## Inverting interlayer-exciton spectra of MoSe₂/hBN/WSe₂

**Model.** The electron lies in the midplane of MoSe₂, the hole in that of WSe₂, at distance $d_N=d_0+Nt$ for $N$ hBN layers. Both move in an isotropic dielectric $\varepsilon$, without gate screening. The reduced mass is assumed to be $\mu=$ 0.2 $m_e$. The exciton energy at zero field and density is

$$E_0=E_g-E_b,\qquad E_g=E_c(\mathrm{MoSe_2})-E_v(\mathrm{WSe_2}).$$

A uniform field $F$, positive from MoSe₂ towards WSe₂, is parallel to the dipole and shifts the energy by $-ed_NF$. At pair density $n$ the two charged sheets store $e^2d_Nn^2/(2\varepsilon_0\varepsilon)$ per area. Its derivative with respect to $n$ is the mean-field blueshift $\Delta=e^2d_Nn/(\varepsilon_0\varepsilon)$.

**Data.** These readings are made up for the exercise and rounded. Errors are independent standard deviations; $N$, $n$ and $\mu$ are taken as error-free.

| $N$ | 1 | 2 | 3 | 4 | 5 |
|---|---|---|---|---|---|
| $-dE/dF$ (eV per V/nm) | 0.97 | 1.33 | 1.64 | 1.99 | 2.30 |

Each slope has error 0.02. For $N=3$, $E_0=$ 1.450 ± 0.003 eV, and $\Delta=$ 14.8 ± 0.4 meV at $n=$ 2 × 10¹¹ cm⁻².

**Problem.** Find $t$, $d_0$, $\varepsilon$ and $E_g$ for $N=3$, with their errors.

### Solution

**Distances.** The slopes divided by $e$ are the $d_N$, with common error $\sigma$. Least squares gives

$$t=\tfrac1{10}\sum_N(N-3)d_N,\quad d_3=\tfrac15\sum_N d_N,\quad d_0=d_3-3t,$$

with errors $\sigma/\sqrt{10}$, $\sigma/\sqrt5$ and $\sigma\sqrt{11/10}$. Here $d_3$ denotes the fitted value. Hence $t=$ 0.332 ± 0.006 nm, $d_3=$ 1.646 ± 0.009 nm and $d_0=$ 0.650 ± 0.021 nm.

If each selenide layer keeps its bulk thickness $c/2$, half of each lies between the midplanes, so $d_0=(c_{\rm Mo}+c_{\rm W})/4$. The compiled $c=$ 12.927 and 12.96 Å (arXiv:1605.07067) give 0.647 nm, within the error of the fit.

**Permittivity.** With $b=\Delta/n$,

$$\varepsilon=\frac{e^2d_3}{\varepsilon_0b},\qquad \left(\frac{\sigma_\varepsilon}{\varepsilon}\right)^2=\left(\frac{\sigma_{d_3}}{d_3}\right)^2+\left(\frac{\sigma_\Delta}{\Delta}\right)^2,$$

so $\varepsilon=$ 4.02 ± 0.11.

**Binding energy.** Let $C=e^2/(4\pi\varepsilon_0\varepsilon)=b/(4\pi d_3)$ and measure the in-plane separation as $x=r/d_3$. In units of $\hbar^2/(\mu d_3^2)$ the relative Hamiltonian is

$$h=-\tfrac12\nabla_x^2-\frac{D}{\sqrt{1+x^2}},\qquad D=\frac{\mu Cd_3}{\hbar^2}=\frac{\mu b}{4\pi\hbar^2}.$$

If its lowest eigenvalue is $-W(D)$, then $E_b=\hbar^2W(D)/(\mu d_3^2)$.

For $D\gg1$, expanding the potential to order $x^2$ gives a two-dimensional oscillator with zero-point energy $\sqrt D$, hence

$$E_b\simeq\frac{C}{d_3}-\hbar\sqrt{\frac{C}{\mu d_3^3}}.$$

The parabola lies on or above the potential, so this expression is a lower bound at any $D$. Here $D=$ 1.55, and the bound is 42.5 meV.

To find $W$, use Gaussians $e^{-\alpha_ix^2}$ with $\alpha_i=2^{i-5}$, $i=0,\dots,6$. With $p=\alpha_i+\alpha_j$, and a common factor $\pi$ removed, the overlap and Hamiltonian matrices are

$$S_{ij}=\frac1p,\qquad h_{ij}=\frac{2\alpha_i\alpha_j}{p^2}-D\sqrt{\frac{\pi}{p}}\,e^p\,\mathrm{erfc}\sqrt p .$$

The lowest generalized eigenvalue gives $W=$ 0.774 and $E_b=$ 109 meV.

How far does the harmonic bound fall below the binding energy when the assumed mass is varied? The figure shows both against $\mu/m_e$, with $d_3=$ 1.646 nm and $\varepsilon=$ 4.02 held fixed. They approach each other and rise towards $C/d_3$ as the mass grows, but at the assumed $\mu=$ 0.2 $m_e$ the bound is still well below $E_b$.

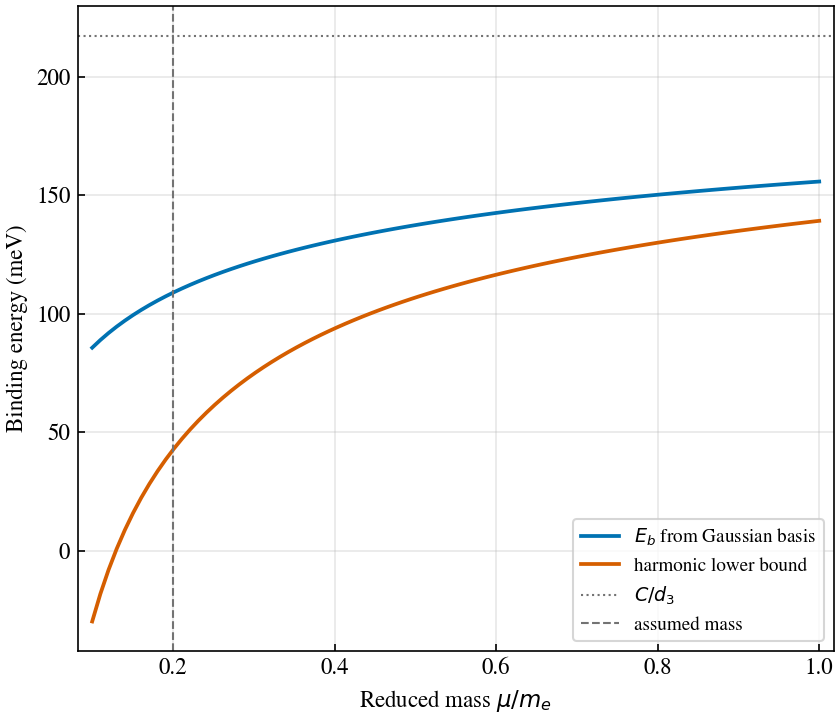

**Gap and error.** The slope $s=d\ln W/d\ln D=$ 1.30 is evaluated as the difference quotient between $D(1-\eta)$ and $D(1+\eta)$ with $\eta=$ 0.001. Since $D$ depends on $b$ but not on $d_3$,

$$\frac{\delta E_b}{E_b}=-2\frac{\delta d_3}{d_3}+s\frac{\delta b}{b},$$

$$\sigma_{E_g}^2=\sigma_{E_0}^2+E_b^2\left[\left(\frac{2\sigma_{d_3}}{d_3}\right)^2+\left(\frac{s\sigma_\Delta}{\Delta}\right)^2\right].$$

Therefore $E_g=E_0+E_b=$ 1.559 ± 0.005 eV.

At fixed data $E_b\propto W(D)/\mu$ with $D\propto\mu$, so a small change $\delta\mu$ of the assumed mass shifts $E_g$ by $(s-1)E_b\,\delta\mu/\mu$, or 3.30 meV for a 10.0% increase.